\section*{Coalescence thickness of randomly placed islands}

\textbf{Student:} I have islands of density $N$ on a surface, growing sideways and upwards. The mean spacing is about $1/\sqrt{N}$, so each island has to grow by half of that and the layer is closed. Why does this need a derivation?

\textbf{Lecturer:} Test the argument on a square array, where the spacing is $a=1/\sqrt{N}$. At radius $a/2$ neighbouring discs touch, but the centre of each square cell is at distance $a/\sqrt{2}$ from its four nearest islands. It is still bare. So your radius marks first contact, and closure of the square array needs
\begin{equation}
r_{\mathrm{sq}}=\frac{a}{\sqrt{2}}=\frac{1}{\sqrt{2N}} .
\label{eq:square}
\end{equation}
For islands placed at random there is no single spacing at all, and we have to ask what fraction of the surface is bare at a given height.

\textbf{Student:} Then tell me what you assume, before I agree to anything.

\textbf{Lecturer:} Four premises.
\begin{enumerate}
\item The nuclei are points placed independently and uniformly on a flat surface, with mean density $N$ per area.
\item All nuclei are present at the start, with zero radius and zero height. None is added later.
\item Each island is a flat-topped disc with vertical side walls. All islands have the same height $h$. The free part of an island's edge moves radially away from its own nucleus, at the same rate for all islands, and it stops where it meets another island.
\item The ratio of the radial rate to the vertical rate is a constant $s>0$.
\end{enumerate}
The fourth premise says $dr/dh=s$. With $r=0$ at $h=0$ this integrates to
\begin{equation}
r=s\,h .
\label{eq:radius}
\end{equation}

\textbf{Student:} Does that require constant growth rates?

\textbf{Lecturer:} No. Time has dropped out of equation \eqref{eq:radius}. Both rates may change during the run, provided that their ratio stays at $s$ and all islands share them. The height serves as the clock.

\textbf{Student:} And $s$ refers to the radius or to the diameter?

\textbf{Lecturer:} To the radius. If you prefer the rate at which the diameter widens, divided by the vertical rate, call that $\sigma$. Then $\sigma=2s$. We shall find that the required height is proportional to $1/s$, so putting $\sigma$ where $s$ belongs would give half the correct height.

\subsection*{Do blocked islands spoil the geometry?}

\textbf{Student:} Here is my first real objection. You will now draw circles of radius $r$ around all nuclei and let them overlap. But your third premise says that islands stop when they meet. The real islands are not full circles any more.

\textbf{Lecturer:} The individual shapes differ from circles, but the covered area is the same. I claim that a point $P$ is covered at radius $r$ if and only if at least one nucleus lies within distance $r$ of $P$.

One direction is short. An island reaches $P$ along a straight ray from its nucleus, and no edge has travelled farther than $r$. If every nucleus is farther away than $r$, then $P$ is bare.

For the other direction, let $i$ be a nucleus nearest to $P$, at distance $d\le r$. Take any point $Q$ strictly between $i$ and $P$ on the straight segment that joins them. For any other nucleus $j$, the triangle inequality gives
\begin{equation}
|Qj|\;\ge\;|Pj|-|PQ|\;\ge\;d-|PQ|\;=\;|Qi| .
\label{eq:triangle}
\end{equation}

\textbf{Student:} You have ``greater or equal''. If the two are equal, island $j$ arrives at $Q$ simultaneously and blocks $i$.

\textbf{Lecturer:} Equality in the first step needs $Q$ to lie on the segment from $P$ to $j$. Equality in the second needs $|Pj|=d$. Then $j$ lies in the same direction from $P$ as $i$ and at the same distance, so $j$ and $i$ are the same nucleus. For a different nucleus the inequality is strict: island $i$ reaches $Q$ first. This holds for every such $Q$, so nothing stops the edge of $i$ before it arrives at $P$. Hence $P$ is covered once the radius equals $d$, and the claim is proved.

\textbf{Student:} Where did you use that all islands start together?

\textbf{Lecturer:} When I translated ``nearer'' into ``arrives first''. That translation needs a common start and a common radial rate.

\subsection*{The probability that a point is bare}

\textbf{Student:} Fine, circles it is. Each has area $\pi r^2$, there are $N$ per unit area, so the covered fraction is $\pi N r^2$. Set it to one and solve.

\textbf{Lecturer:} That sum counts an area twice where two circles overlap, three times where three overlap, and so on. Let me call it
\begin{equation}
x=\pi N r^2 ,
\label{eq:extended}
\end{equation}
the extended coverage. It can exceed one, so it is no area fraction.

To get the true fraction, begin with $M$ nuclei on a finite surface of area $S$, with $M/S=N$. Fix a point $P$ whose surrounding disc of radius $r$ lies inside the surface. One nucleus misses this disc with probability $1-\pi r^2/S$. The nuclei are independent, so all of them miss it with probability
\begin{equation}
p_M=\left(1-\frac{\pi r^2}{S}\right)^{M}=\left(1-\frac{x}{M}\right)^{M} ,
\label{eq:finite}
\end{equation}
because $\pi r^2/S=\pi r^2N/M$. Now enlarge the surface at fixed $N$. Since $M\ln(1-x/M)\to -x$ as $M\to\infty$,
\begin{equation}
u=\lim_{M\to\infty}p_M=e^{-x}=e^{-\pi N r^2} .
\label{eq:void}
\end{equation}

\textbf{Student:} I would rather repair my own sum. Subtract the double counting.

\textbf{Lecturer:} You can, but you must then add back the triple overlaps, subtract the fourfold ones, and continue. The binomial theorem does precisely this to equation \eqref{eq:finite}:
\begin{equation}
p_M=\sum_{k=0}^{M}\binom{M}{k}\left(-\frac{x}{M}\right)^{k} .
\label{eq:binomial}
\end{equation}
The term $k=1$ is $-x$, your sum of areas. The term $k=2$ corrects for pairs. In the limit the terms become $(-x)^k/k!$, and their sum is $e^{-x}$ again. At your proposed closure, $x=1$, the bare fraction is $e^{-1}=0.368$.

\textbf{Student:} Can I see the same thing from the growth itself, without combinatorics?

\textbf{Lecturer:} Differentiate equation \eqref{eq:void}:
\begin{equation}
-\frac{du}{dr}=2\pi N r\,u .
\label{eq:edge}
\end{equation}
When the radius grows by $dr$, the newly covered area is the length of free edge times $dr$. So the left side is the free edge length per unit surface area. Complete circles would have the edge length $2\pi r N$ per unit area. Equation \eqref{eq:edge} says that the fraction $u$ of this length is still free.

\subsection*{From a probability to an area}

\textbf{Student:} You computed a probability for one point. I asked about an area.

\textbf{Lecturer:} Let $W$ be a window of area $A$, and let $B(P)$ equal one if $P$ is bare and zero otherwise. The bare fraction of the window is
\begin{equation}
U=\frac{1}{A}\int_W B(P)\,dA_P .
\label{eq:fraction}
\end{equation}
Averaging over nucleus positions may be exchanged with the integral, since $B$ is nonnegative. The mean of $B(P)$ is $u$ at every point, so the mean of $U$ is $u$.

\textbf{Student:} A mean over many layers. I have one layer.

\textbf{Lecturer:} Then we need the scatter. Its variance is
\begin{equation}
\mathrm{var}(U)=\frac{1}{A^2}\int_W\!\int_W \left[\langle B(P)B(Q)\rangle-u^2\right]dA_P\,dA_Q .
\label{eq:variance}
\end{equation}
If $P$ and $Q$ are farther apart than $2r$, their discs are disjoint. Both are bare if no nucleus lies in the combined area $2\pi r^2$. The limit that gave equation \eqref{eq:void}, applied to this area, gives $e^{-2\pi N r^2}=u^2$, and the bracket vanishes.

If the points are closer, both can be bare with probability at most $u$, so the bracket is at most $u(1-u)$. For each $P$, the points $Q$ within $2r$ fill an area of at most $4\pi r^2$. Therefore
\begin{equation}
\mathrm{var}(U)\le\frac{4\pi r^2}{A}\,u(1-u) .
\label{eq:bound}
\end{equation}
As $A$ grows at fixed $r$, this goes to zero. In a sufficiently large window, a single layer has a bare fraction as close to $u$ as you wish, with probability as close to one as you wish. That last step is Chebyshev's inequality.

\subsection*{The height at a chosen bare fraction}

\textbf{Student:} Then put the height in and give me the thickness at which the layer closes.

\textbf{Lecturer:} Inserting $r=sh$ into equation \eqref{eq:void} gives
\begin{equation}
u(h)=\exp\!\left(-\pi N s^2h^2\right) .
\label{eq:uh}
\end{equation}
On an unbounded surface this is positive for every finite $h$. Random placement leaves arbitrarily large gaps somewhere, so there is no finite closing height for the whole plane. You have to name the bare fraction $u$ that you accept, with $0<u<1$.

Take the logarithm of equation \eqref{eq:uh}: $\ln(1/u)=\pi N s^2h^2$. All factors are positive, so the positive root is
\begin{equation}
\boxed{\,h_u=\frac{1}{s}\left[\frac{\ln(1/u)}{\pi N}\right]^{1/2}\,}
\label{eq:result}
\end{equation}
This is the coalescence thickness for the criterion $u$. The bracket has the dimension of an area, so its root is a length, and $s$ is a pure number.

\textbf{Student:} If I can pick $u$ freely, I can get any answer I like.

\textbf{Lecturer:} You can, and the height then follows the square root of $\ln(1/u)$. Replace $u$ by $u^2$. The logarithm doubles, so
\begin{equation}
h_{u^2}=\sqrt{2}\,h_u .
\label{eq:squareu}
\end{equation}
Compare the other two quantities. Four times the island density halves the height, and half the lateral ratio doubles it.

\textbf{Student:} I would still like one height that needs no arbitrary criterion.

\textbf{Lecturer:} Use the mean height at which a point becomes covered. The probability that a point is still bare at height $h$ is $u(h)$, and the mean of a nonnegative quantity is the integral of the probability that it exceeds $h$. With the Gaussian integral,
\begin{equation}
\langle h\rangle=\int_0^\infty e^{-\pi N s^2h^2}\,dh=\frac{1}{2s\sqrt{N}} .
\label{eq:mean}
\end{equation}

\textbf{Student:} But that is my half spacing divided by $s$! I was right at the beginning.

\textbf{Lecturer:} You had the right length with the wrong meaning. At that height $\pi N s^2h^2=\pi/4$, and the fraction still bare is $e^{-\pi/4}=0.456$. It is an average covering height, and points far from all nuclei are covered later.

\textbf{Student:} How does the random layer compare with your square array?

\textbf{Lecturer:} By equation \eqref{eq:square} the square array closes at
\begin{equation}
h_{\mathrm{sq}}=\frac{1}{s\sqrt{2N}} .
\label{eq:hsq}
\end{equation}
At this height the random islands leave the fraction $e^{-\pi/2}=0.208$ bare. Any stricter criterion than this makes $h_u$ larger than $h_{\mathrm{sq}}$.

\textbf{Student:} One more complaint. A deposited amount is sometimes quoted as a thickness too. Is that your $h$?

\textbf{Lecturer:} No, $h$ is the height of the island tops above the substrate. The deposited volume per unit substrate area is a different length. The side walls are vertical, so the covered fraction $1-u$ carries material up to height $h$, and
\begin{equation}
\bar t=h\,(1-u) .
\label{eq:volume}
\end{equation}
Its growth with height is
\begin{equation}
\frac{d\bar t}{dh}=(1-u)+2\pi N s^2h^2\,u .
\label{eq:uptake}
\end{equation}
The first term is material added on the tops, and the second is material added on the free side walls. As $h\to\infty$, $u$ and $h^2u$ go to zero, and the derivative tends to one: the two thicknesses then increase together.

\subsection*{AlN islands with weak lateral growth}

\textbf{Student:} Now numbers. AlN at 1150 $^\circ$C, with 100 islands per square micrometre.

\textbf{Lecturer:} The temperature does not stand in equation \eqref{eq:result}. It can act through $N$ and $s$. The density is given. For the lateral ratio at this temperature I take an assumed value, $s=0.2$, so the radius increases more slowly than the height. The results are therefore those of this model layer. As criterion choose $u=0.01$.

\textbf{Student:} First the radius, please, so that I can check it against the spacing.

\textbf{Lecturer:} The mean spacing scale $1/\sqrt{N}$ is 100 nm. The required radius is
\begin{equation}
r_u=\left[\frac{\ln(1/u)}{\pi N}\right]^{1/2}=121\ \mathrm{nm} .
\label{eq:rnum}
\end{equation}
Dividing by $s$ gives the coalescence thickness
\begin{equation}
h_u=\frac{r_u}{s}=605\ \mathrm{nm} .
\label{eq:hnum}
\end{equation}

\textbf{Student:} And my half-spacing estimate?

\textbf{Lecturer:} Equation \eqref{eq:mean} gives 250 nm, the mean covering height. A square array of the same density and the same $s$ would close at 354 nm. Both are smaller than $h_u$. The deposited volume per area at $h_u$ corresponds to $\bar t=599$ nm.

The random layer is still 46 percent bare at the mean covering height and 21 percent bare where the square array closes, and it comes down to the chosen 1 percent only at $h_u$. The curve is the bare fraction $u(h)$ of equation \eqref{eq:uh} on a logarithmic scale, with 100 islands per square micrometre and $s=0.2$ held fixed, and the vertical lines mark the three heights.

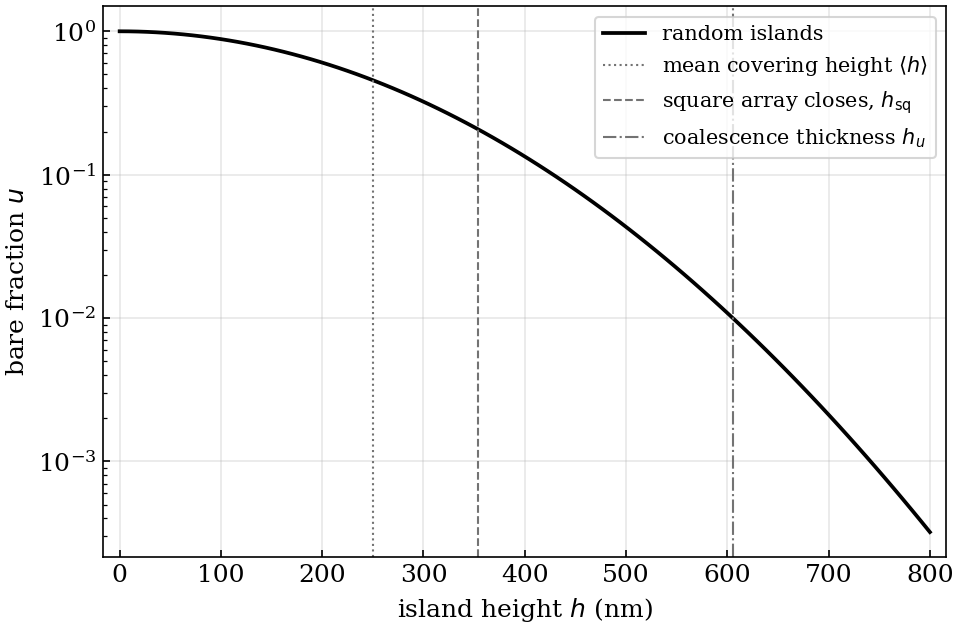

\textbf{Student:} If I inspect a square window with sides of 100 micrometres, how far may its bare fraction scatter?

\textbf{Lecturer:} Divide the root of equation \eqref{eq:bound} by $u$ and insert $\pi r_u^2=\ln(1/u)/N$. The standard deviation relative to the mean is then at most
\begin{equation}
\left[\frac{4(1-u)\ln(1/u)}{u\,N A}\right]^{1/2}=0.0427 .
\label{eq:relnum}
\end{equation}
So for this window and these inputs, the model layer reaches a mean bare fraction of 0.01 when its island tops stand 605 nm above the substrate.